Blocking thickness at an orthogonal misfit dislocation

Dear colleague,

In your Si₁₋ₓGeₓ film with x = 0.8 on a Ge wafer, a threading arm that glides in the clear film can stop where it meets a misfit line running across its path. The thickness at which it gets past that line follows from three lengths, and the result is

h_block / h_c = (1 + √(q b/A))².

Here h_c is the thickness at which the arm starts to glide in the clear film, h_block the thickness at which it passes the line, b the length of the Burgers vector, q the strength of the obstacle and A the product of strain and depth that glide needs. I first fix these quantities and then derive the result twice.

1. THE MODEL

The film has thickness h and a (001) surface. Its mismatch strain far from the line has magnitude ε. Film and wafer share one isotropic shear modulus μ and one Poisson ratio ν. Heights z are measured upward from the interface, where the obstacle lies.

Strain needed by a channel. Let the arm advance through a channel of depth d below the free surface. It leaves a new dislocation line at the bottom of the channel. The equal biaxial strain ε gives the in-plane stress

σ = 2 ε μ (1 + ν)/(1 − ν).

Per unit advance, this stress does the work σ b d cos λ, where b cos λ is the in-plane component of the Burgers vector normal to the new line. The new line costs, per unit length,

μ b² (1 − ν cos²β) Λ / [4π(1 − ν)],

where β is the angle between the Burgers vector and the line, and Λ is the logarithm of outer over inner cut-off radius, core term included. I hold Λ fixed. Setting work equal to cost gives the needed strain A/d, with

A = b (1 − ν cos²β) Λ / [8π(1 + ν) cos λ].

For a Burgers vector along [101] and a new line along [110], the in-plane normal to the line is [1−10], and both cosines equal 1/2. Hence

A = b (1 − ν/4) Λ / [4π(1 + ν)].

In the clear film the channel is the whole film, d = h, so glide starts at h_c = A/ε.

Strain taken away by the obstacle. At height z the orthogonal line reduces the glide force on the arm as much as a loss of mismatch strain q b/z would. This defines q, a positive number for a line that opposes glide. I write B = q b, so that A and B are both lengths.

Passing criterion. The arm may squeeze through a channel that reaches from height z = h − d up to the surface. The net strain ε − B/z is smallest at the channel's lower edge. I require that this smallest value supply the needed strain:

ε − B/(h − d) ≥ A/d for some d with 0 < d < h.   (1)

A deep channel needs little strain but comes close to the obstacle. A shallow one stays away from the obstacle but needs much strain. The blocking thickness is the smallest h for which (1) can be met at the given ε.

2. FIRST DERIVATION: THE CHEAPEST CHANNEL

Hold h fixed and ask how much mismatch strain a channel of depth d demands. By (1) this is

f(d) = B/(h − d) + A/d.

The arm passes if ε is at least the minimum of f. The first two derivatives are

f′(d) = B/(h − d)² − A/d²,
f″(d) = 2 [B/(h − d)³ + A/d³].

The second is positive throughout 0 < d < h, and f grows without bound at both ends. There is therefore one minimum, at f′ = 0. Since d and h − d are positive, the root can be taken without a choice of sign:

d/(h − d) = √A/√B.

Together with d + (h − d) = h this gives

d* = h √A/(√A + √B),
h − d* = h √B/(√A + √B).

Inserting both into f,

f(d*) = √B(√A + √B)/h + √A(√A + √B)/h = (√A + √B)²/h.

The arm passes if and only if

ε h ≥ (√(q b) + √A)².   (2)

Equality defines h_block. Division by ε h_c = A gives

h_block/h_c = (√A + √B)²/A = (1 + √(q b/A))².

3. SECOND DERIVATION: COUNTING THE OPEN CHANNELS

Now hold both ε and h fixed and ask which depths are open. No derivative is needed. Multiply (1) by d(h − d), which is positive, and collect powers of d. With s = ε h the condition becomes

P(d) = ε d² − (s + A − B) d + A h ≤ 0.   (3)

P is a parabola that opens upward. At the ends of the film P(0) = A h and P(h) = B h, both positive. An open channel therefore exists only if P dips to zero or below between them. Its discriminant is

D = (s + A − B)² − 4ε h A
  = s² − 2(A + B) s + (A − B)²
  = [s − (√A + √B)²] [s − (√A − √B)²].

There are three ranges of s.

(a) Between the two zeros of D, the discriminant is negative. P has no real root and no channel is open.

(b) For 0 < s ≤ (√A − √B)², P has real roots, but they lie outside the film. To see this, note that

(√A − √B)² ≤ |√A − √B| (√A + √B) = |A − B|,

so s ≤ |A − B|. The lowest point of the parabola is at

d_v = (h/2) [1 + (A − B)/s].

If A > B, then s ≤ A − B gives d_v ≥ h. If A < B, then s ≤ B − A gives d_v ≤ 0. Either way P is monotonic across the film and positive at both ends, so it is positive throughout. If A = B, this range is empty.

(c) For s ≥ (√A + √B)², s exceeds |A − B|, so 0 < d_v < h. At that depth P(d_v) = −D/(4ε) ≤ 0, and the channel of depth d_v is open.

Range (c) is condition (2), and division by ε h_c = A again gives h_block/h_c = (1 + √(q b/A))². This route also yields the whole window of open depths, from d₋ to d₊:

d± = [s + A − B ± √D]/(2ε).   (4)

At h = h_block the window has shrunk to one depth.

4. NUMBERS FOR A MODEL OF YOUR FILM

I take an assumed mismatch of 4 percent between pure Si and pure Ge, scaled linearly with the Si fraction, which gives ε = 0.800 percent. The other assumed parameters are b = 0.4 nm, ν = 0.27, Λ = 4.5 and q = 0.1. The numbers below are the model's.

A = 0.105 nm
B = q b = 0.0400 nm
h_c = 13.1 nm
h_block/h_c = 2.61
h_block = 34.4 nm

At the blocking thickness the one open channel has depth

d* = √A(√A + √B)/ε = √(h_c h_block),

the geometric mean of the two thicknesses. Here it is 21.3 nm, and its lower edge sits 13.1 nm above the interface.

Consider two films at this strain. At h = 20 nm the arm glides in the clear film and stops at the orthogonal line, because h lies between h_c and h_block. At h = 50 nm it passes, and by (4) the open channels have depths from 15.4 nm to 42.8 nm.

The demanded strain f(d) is plotted against the relative channel depth d/h for these two films and for h = h_block, with A = 0.105 nm and B = 0.0400 nm held fixed; the horizontal line marks the film strain ε = 0.800 percent. At h = 20 nm the whole curve lies above the line, and at h_block it touches the line at a single depth. At h = 50 nm it dips below the line, and the two crossings bound the window of open channels.

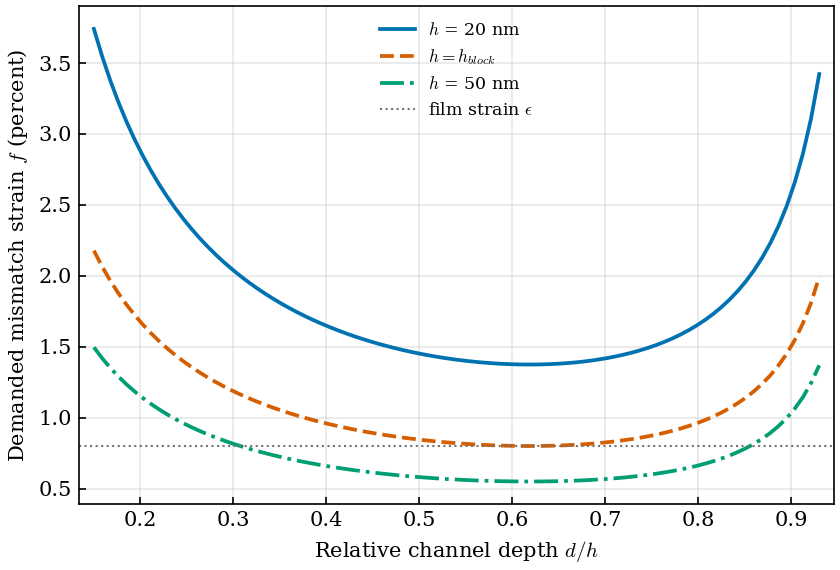

The ratio h_block/h_c does not contain ε. At fixed A, b and q, doubling the strain halves both thicknesses and leaves their ratio unchanged. If you determine both thicknesses at the same strain, the model returns the obstacle strength as

q = (A/b) [√(h_block/h_c) − 1]².

5. WHAT EACH ROUTE ASSUMES

Both routes share the premises of section 1: isotropic elasticity with equal constants in film and wafer, one obstacle at the interface, a drag B/z with B > 0, a uniform strain ε away from the obstacle, and criterion (1) at the lower edge of the channel. Both also take A to be the same for every depth, including the clear film.

The first route assumes in addition that the demanded strain can be differentiated with respect to d. It uses the constancy of A when it differentiates A/d. If Λ varied with depth, f′ would gain the term A′(d)/d, and d* would have to be found from the extended equation.

The second route assumes no differentiability. It uses the constancy of A and the exact form B/z to turn (1) into a quadratic inequality. If either changed, (3) would in general no longer be quadratic and the discriminant argument would lapse. It also needs the check in range (b), since a real root alone does not guarantee a channel inside the film.

The shared criterion (1) has a consequence that you can weigh against your data. It charges the whole channel with the drag at its lower edge. Suppose instead that the work is summed over the actual strain profile. The condition then reads

ε d − B ln[h/(h − d)] ≥ A for some d.   (5)

Because ln(1 + u) < u for u = d/(h − d) > 0, the drag term in (5) is smaller than the term B d/(h − d) implied by (1). Every channel open under (1) is therefore open under (5) with work to spare, and the summed criterion gives a smaller passing thickness h_w. The left side of (5) is largest where ε = B/(h − d), that is, at d = h − B/ε. Inserting this depth gives the equation for h_w:

ε h_w − B − B ln(ε h_w/B) = A.

With the parameters above, h_w = 26.5 nm, against h_block = 34.4 nm from (1). The film of 20 nm is blocked under both criteria, and the film of 50 nm passes under both. A film between h_w and h_block is blocked under (1) and passes under (5), so a thickness series across that interval distinguishes the two criteria within this model.